An electron leaves a metal for silicon carbide through a strip 4 nm wide, where the barrier is 0.50 eV lower than around it. In this electrostatic model, a hill can still stand in its way, inside the semiconductor. What holds it up?

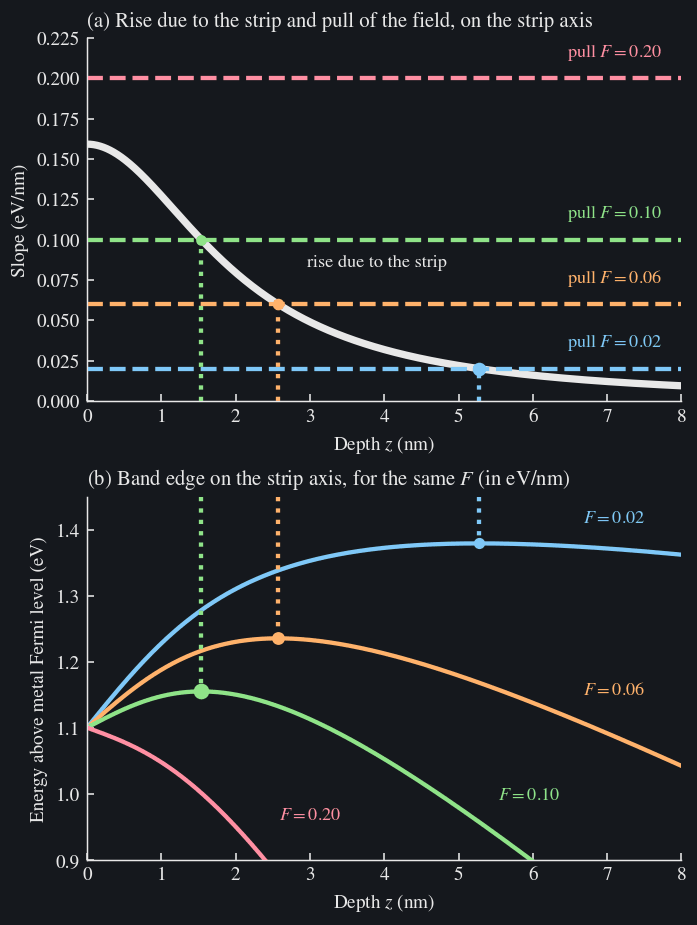

Start with the white curve. As the electron moves inwards, the surrounding high barrier closes over the strip, and the band edge rises. The dashed lines show the field's downward pull, $F$. While white lies above dashed, the band climbs. Follow the green dotted line down: the crossing becomes a summit.

The area between white and green, left of the crossing, is the climb from the metal. A triangle gives $\tfrac12\times0.06\times1.5\approx0.045$ eV. White bulges above the triangle's sloping side, so the true climb is slightly larger. Check it on the green curve below.

Now take pink. It lies above white everywhere, so the band never climbs. The limiting pull is where white meets the left axis; read it off. Halve the strip's width at the same deficit, and that limit doubles: the narrower strip keeps its hill up to twice the field.

This disappearance belongs to a model without the image force. Include that force, and a maximum survives at any field.